# Free-molecular heat flow between a heater and a wafer: a four-stream model

## The statement and my premises

A collisionless gas lies between two parallel plates at temperatures $T_1$ and $T_2$. To first order in $\Delta T=T_1-T_2$, the heat flux it carries is

$$q=a_e\,p\,\frac{\gamma+1}{\gamma-1}\sqrt{\frac{k}{8\pi mT}}\;\Delta T,\qquad a_e=\frac{a_1a_2}{a_1+a_2-a_1a_2}. \tag{1}$$

Here $p$ is the pressure, $\gamma$ the heat capacity ratio, $m$ the molecular mass, $k$ Boltzmann's constant, $T$ the mean of the plate temperatures, and $a_1$, $a_2$ the energy accommodation coefficients. I first obtain this form from a model in which each molecule carries a label with two values. I solve that model for arbitrary $\Delta T$, then derive (1) in general and compare the two.

The premises of the model are these.

1. Wall 1, the heater, is the plane $z=0$, and wall 2, the wafer, is the plane $z=\ell$. The state is steady and uniform along the walls. I count $q$ as positive from wall 1 to wall 2 and call that direction up.
2. Between the walls a molecule meets no other molecule and feels no force.
3. The molecule is a classical rigid body with $f$ rotational degrees of freedom. By equipartition its mean rotational energy in equilibrium is $fkT/2$.
4. On striking wall $i$, a molecule is trapped with probability $a_i$, where $0<a_i\le1$, whatever its velocity and rotation. Otherwise it is reflected specularly with its rotational energy unchanged.
5. Every trapped molecule desorbs again, so there is no net uptake. It leaves with the distribution of velocity and rotation that an equilibrium gas at $T_i$ sends through a plane.

I use the symbol $a_i$ for the trapping probability because it will turn out to equal the energy accommodation coefficient.

## Two labels, four streams

I label each molecule with the wall from which it last desorbed. Free flight and specular reflection change neither its speed nor its rotational energy, and trapping does not select by either. Molecules with label $i$ therefore keep the distribution belonging to $T_i$, whichever way they move. The gas consists of four streams: two labels times two directions.

With no net uptake, the total upward and downward number fluxes are equal. I call their common value $J$; it is the impingement flux on either wall. The upward streams carry fractions $u_1,u_2$ of $J$, and the downward streams carry fractions $d_1,d_2$, with $u_1+u_2=d_1+d_2=1$.

Wall 1 turns a fraction $a_1$ of the arriving label 2 into label 1. An arriving label 1 stays label 1, whether trapped or reflected. Wall 2 acts in the same way with the labels exchanged. For the column vectors $u$ and $d$ this reads

$$u=\begin{pmatrix}1&a_1\\0&1-a_1\end{pmatrix}d,\qquad d=\begin{pmatrix}1-a_2&0\\a_2&1\end{pmatrix}u. \tag{2}$$

One round trip is the product of the two matrices:

$$u=Mu,\qquad M=\begin{pmatrix}1-a_2+a_1a_2&a_1\\a_2(1-a_1)&1-a_1\end{pmatrix}.$$

The eigenvalues of $M$ are $1$ and $r=(1-a_1)(1-a_2)$. The second is the probability of completing a round trip without being trapped. Since $r<1$, the steady state is unique, and a deviation from it shrinks by the factor $r$ in each round trip. With $s=1-r=a_1+a_2-a_1a_2$, the normalised solution is

$$u_1=\frac{a_1}{s},\quad u_2=\frac{a_2(1-a_1)}{s},\quad d_1=\frac{a_1(1-a_2)}{s},\quad d_2=\frac{a_2}{s}. \tag{3}$$

The net upward flux of label 1, in units of $J$, is

$$u_1-d_1=d_2-u_2=\frac{a_1a_2}{s}=a_e. \tag{4}$$

So $a_eJ$ is the net rate per unit area at which molecules equilibrated at the heater are delivered to the wafer. An equal net flux of label 2 goes the other way.

I can check (4) by following molecules from desorption to their next trapping. They leave wall 1 at the rate $a_1J$ per unit area. The probability that the next trapping occurs at wall 2 is $a_2(1+r+r^2+\dots)=a_2/s$. The product is again $a_eJ$.

Written as $1/a_e=1/a_1+1/a_2-1$, the result shows that $a_e=a_1$ when $a_2=1$, and that $a_e$ cannot exceed the smaller of the two coefficients. Differentiation gives $\partial\ln a_e/\partial\ln a_i=a_e/a_i$. A given relative change therefore has the greater effect when it is made at the wall that traps less.

## What each stream carries

Let $v>0$ be the magnitude of the velocity component normal to the walls. Molecules cross a plane at a rate proportional to $v$, so the normalised distribution among crossing molecules with label $i$ is the Maxwell distribution weighted by $v$:

$$\phi_i(v)=\frac{mv}{kT_i}\exp\left(-\frac{mv^2}{2kT_i}\right).$$

I need two moments:

$$\int_0^\infty\frac{mv^2}{2}\,\phi_i\,dv=kT_i,\qquad \int_0^\infty mv\,\phi_i\,dv=\sqrt{\frac{\pi mkT_i}{2}}.$$

The weight $v$ leaves the two tangential components and the rotation unaffected. They contribute $kT_i$ and $fkT_i/2$. The mean energy per crossing molecule is thus

$$e(T_i)=\left(2+\frac f2\right)kT_i. \tag{5}$$

This exceeds the mean energy of a molecule in an equilibrium volume of gas by $kT_i/2$, because fast molecules cross more often.

The heat flux is the upward energy flux minus the downward one. By (4) and (5),

$$q=J\sum_i(u_i-d_i)\,e(T_i)=a_eJ\left(2+\frac f2\right)k\,\Delta T. \tag{6}$$

I define $p$ as the normal force per unit area on either wall, which equals the flux of normal momentum through any parallel plane. Upward and downward streams add in this flux:

$$p=J\sum_i(u_i+d_i)\sqrt{\frac{\pi mkT_i}{2}}=J\sqrt{2\pi mkT_*}. \tag{7}$$

The last equality defines the temperature $T_*$ through

$$\sqrt{T_*}=w_1\sqrt{T_1}+w_2\sqrt{T_2},\qquad w_1=\frac{a_1(2-a_2)}{2s},\quad w_2=\frac{a_2(2-a_1)}{2s}.$$

The weights $w_i=(u_i+d_i)/2$ are positive and sum to one, so $T_*$ lies between the wall temperatures. For $T_1=T_2=T$, equation (7) reduces to the equilibrium impingement flux $J=p/\sqrt{2\pi mkT}$.

## The closed form

The heat capacity per molecule at constant volume is $c_v=(3+f)k/2$, and for an ideal gas $c_p=c_v+k$. Hence $\gamma=(5+f)/(3+f)$ and $(\gamma+1)/(\gamma-1)=4+f$. Eliminating $J$ between (6) and (7) gives

$$q=a_e\,p\,\frac{\gamma+1}{\gamma-1}\sqrt{\frac{k}{8\pi mT_*}}\;\Delta T. \tag{8}$$

I made no expansion in $\Delta T$. Under premises 1 to 5 the form (1) therefore holds at any temperature difference, provided $T$ is replaced by $T_*$. The gap width $\ell$ has not entered, so at fixed $p$ the heat flux is independent of it.

## Comparison with the general statement

For the general case I keep the steady, collisionless state between parallel plates and the absence of net uptake. I drop the rigid rotor and the specific scattering law. The molecule now has some equilibrium internal energy $\varepsilon(T)$, so that $e(T)=2kT+\varepsilon(T)$. Each wall is described by its energy accommodation coefficient,

$$a_i=\frac{E_{\rm in}-E_{\rm out}}{E_{\rm in}-e(T_i)}, \tag{9}$$

where $E_{\rm in}$ and $E_{\rm out}$ are the mean energies per molecule in the fluxes that actually arrive at and leave that wall. With $E_U$ and $E_D$ for the upward and downward means, (9) gives

$$E_U=(1-a_1)E_D+a_1e(T_1),\qquad E_D=(1-a_2)E_U+a_2e(T_2).$$

Solving this pair yields $E_U-E_D=a_e\,[e(T_1)-e(T_2)]$, and $q$ is $J$ times that difference.

I now expand, on the premise that the gas tends to equilibrium at $T$ as $\Delta T\to0$. To first order, $e(T_1)-e(T_2)=(c_v+k/2)\Delta T$, with $c_v=3k/2+d\varepsilon/dT$. Since $c_v=k/(\gamma-1)$,

$$c_v+\frac k2=\frac k2\,\frac{\gamma+1}{\gamma-1}.$$

The energy difference is already of first order, so $J$ enters with its equilibrium value $p/\sqrt{2\pi mkT}$. The product of the factors is (1).

In the model, $E_U=\sum_iu_i\,e(T_i)$ and $E_D=\sum_id_i\,e(T_i)$. By (2) these obey the same pair of equations, which proves that the trapping probability of premise 4 is the coefficient (9).

The general derivation used a small $\Delta T$ twice: to linearise $e(T)$ and to relate $J$ to $p$. In the model $e(T)$ is linear from the start, and (7) gives $J$ at any $\Delta T$. The whole difference between (8) and (1) is then the choice of temperature under the root. I write $q_{\rm lin}$ for (1), and set $x=\Delta T/(2T)$ and $b=w_1-w_2=(a_1-a_2)/s$. Then

$$\frac{q}{q_{\rm lin}}=\frac{2}{(1+b)\sqrt{1+x}+(1-b)\sqrt{1-x}}=1-\frac b2x+\left(\frac18+\frac{b^2}{4}\right)x^2+O(x^3). \tag{10}$$

For equal coefficients $b=0$, and the relative correction starts at second order. For unequal coefficients it starts at first order, because the wall that traps more has the greater weight in $T_*$.

## Numbers for NH₃ between an AlN heater and a wafer

I take $m$ = 17.03 amu for NH₃, a pressure of 10 Pa and a gap of 0.01 mm. The heater surface is at 310 K and the wafer at 290 K. I assume $f$ = 3, which gives $\gamma=4/3$ and $(\gamma+1)/(\gamma-1)=7$. I also assume $a_1$ = 0.8 at the heater and $a_2$ = 0.5 at the wafer. The results below belong to this model and are not properties of real NH₃ on AlN or on a wafer.

Premise 2 calls for a mean free path much longer than the gap. With an assumed hard-sphere diameter $\sigma$ = 0.4 nm, the equilibrium mean free path $\lambda=kT/(\sqrt2\,\pi\sigma^2p)$ is 0.583 mm, or 58 gap widths.

The round-trip eigenvalue is $r$ = 0.10, and the fractions (3) are:

| Direction | Label 1 (heater) | Label 2 (wafer) |
|---|---|---|
| up | 0.889 | 0.111 |
| down | 0.444 | 0.556 |

The difference within either column has the magnitude $a_e$ = 0.444. The weights are $w_1$ = 0.667 and $w_2$ = 0.333, so $T_*$ = 303.3 K, against a mean temperature of 300.0 K.

Equation (7) gives an impingement flux of 3.67 × 10¹⁹ cm⁻² s⁻¹. Equation (8) gives $q$ = 157.5 W/m², a heat transfer coefficient $q/\Delta T$ of 7.87 W/(m² K). The general formula (1) gives 158.3 W/m². The ratio is 0.99461, and the series (10) through $x^2$ gives 0.99461.

Next I raise the heater temperature while holding the wafer temperature, the pressure, $f$ and both $a_i$ fixed:

| $T_1$ (K) | $T_*$ (K) | $q$ from (8) (W/m²) | $q_{\rm lin}$ from (1) (W/m²) | $q/q_{\rm lin}$ |
|---|---|---|---|---|
| 310 | 303.3 | 157.5 | 158.3 | 0.995 |
| 400 | 361.4 | 793.5 | 812.1 | 0.977 |
| 600 | 484.3 | 1932 | 2015 | 0.959 |
| 900 | 659.3 | 3258 | 3429 | 0.950 |

In all four rows $T_*$ exceeds the mean temperature. The given pressure then corresponds to a smaller impingement flux than (1) supposes, and $q$ lies below $q_{\rm lin}$.

The ratio $q/q_{\rm lin}$ leaves 1 with zero slope only for equal coefficients: it falls when the heater traps more and rises when the wafer does. I plot it from (10) against $T_1$, holding $T_2$ = 290 K and $a_1$ = 0.8 fixed, for $a_2$ = 0.5, $a_2=a_1$ and $a_2=1$. For the first of these, the case of the table, I also draw the series through $x^2$, which follows the full result at small $\Delta T$ and lies slightly above it at the highest temperatures.

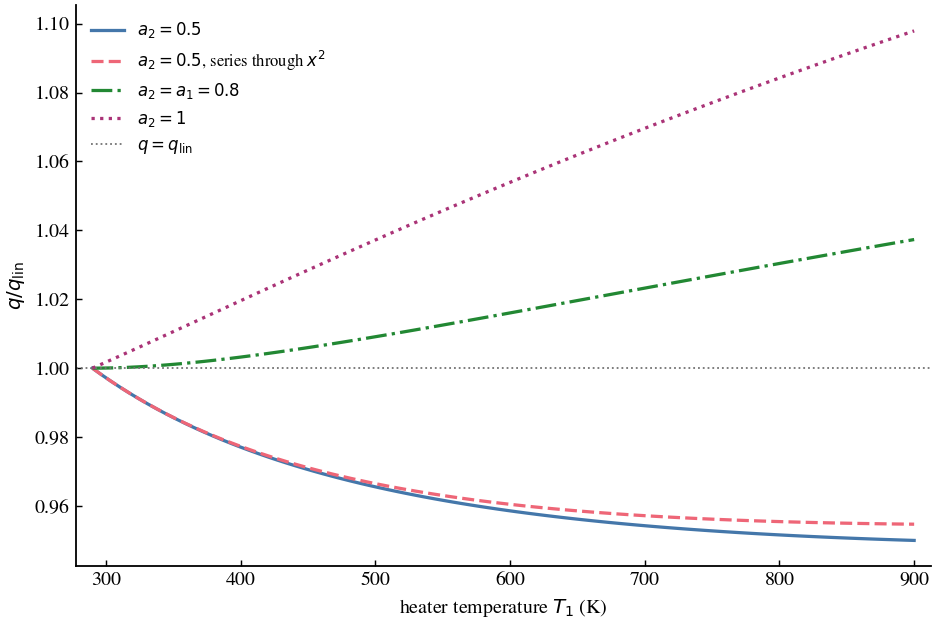

To relate $T_1$ to the temperature inside the heater, I let the flux of the first row pass through an AlN plate of thickness $L$ = 5 mm. I hold its conductivity $\kappa$ constant at the compiled value for 300 K, 285 W/(m K) (Ioffe Institute). Fourier's law gives a drop $qL/\kappa$ = 0.00276 K across the plate. This is a fraction 1.4 × 10⁻⁴ of the drop across the gas, so the gap dominates the thermal resistance of the pair.

## One more label: rotation with its own coefficient

Premises 4 and 5 give translation and rotation the same coefficient. To see what that contributes, I let wall $i$ equilibrate the rotation with probability $\rho_i$ per impact, where $0<\rho_i\le a_i$. The other trapped molecules desorb with their old rotational energy.

The translational streams, and with them (7), are unchanged. The rotation carries a second label, which obeys (2) with $\rho_i$ in place of $a_i$. Let $\rho_e$ be formed from the $\rho_i$ as $a_e$ is from the $a_i$. Then $q=J\,(2a_e+f\rho_e/2)\,k\Delta T$, which is (8) with $a_e$ replaced by

$$a_{\rm eff}=\theta a_e+(1-\theta)\rho_e,\qquad \theta=\frac{4}{4+f}.$$

For identical walls, with probabilities $a$ and $\rho$, I have $a_e=H(a)$ and $\rho_e=H(\rho)$, where $H(a)=a/(2-a)$. A single such wall exposed to an equilibrium gas at another temperature has, by (9), the coefficient $\bar a=\theta a+(1-\theta)\rho$. Inserting this single-wall value into (1) would give the factor $H(\bar a)$, whereas

$$a_{\rm eff}-H(\bar a)=\frac{2\theta(1-\theta)(a-\rho)^2}{(2-a)(2-\rho)(2-\bar a)}.$$

For $f>0$ this difference is positive unless $\rho=a$. With the assumed values $a$ = 0.8 and $\rho$ = 0.2 at both walls, I find $\bar a$ = 0.543 and $H(\bar a)$ = 0.373, while $a_{\rm eff}$ = 0.429. The heat flux is 1.15 times the estimate from the single-wall coefficient.

The general derivation still applies, because (9) refers to the flux that actually arrives. In the gap, the fraction of that flux at wall 1 bearing label 2 is $[1+H(a)]/2$ for translation and $[1+H(\rho)]/2$ for rotation. Equation (9) then gives the coefficient $a_{\rm gap}=2a_{\rm eff}/(1+a_{\rm eff})$, here 0.600, and $H(a_{\rm gap})=a_{\rm eff}$. For identical walls in this model, the single-wall coefficient can therefore be used in (1) if and only if translation and rotation accommodate equally.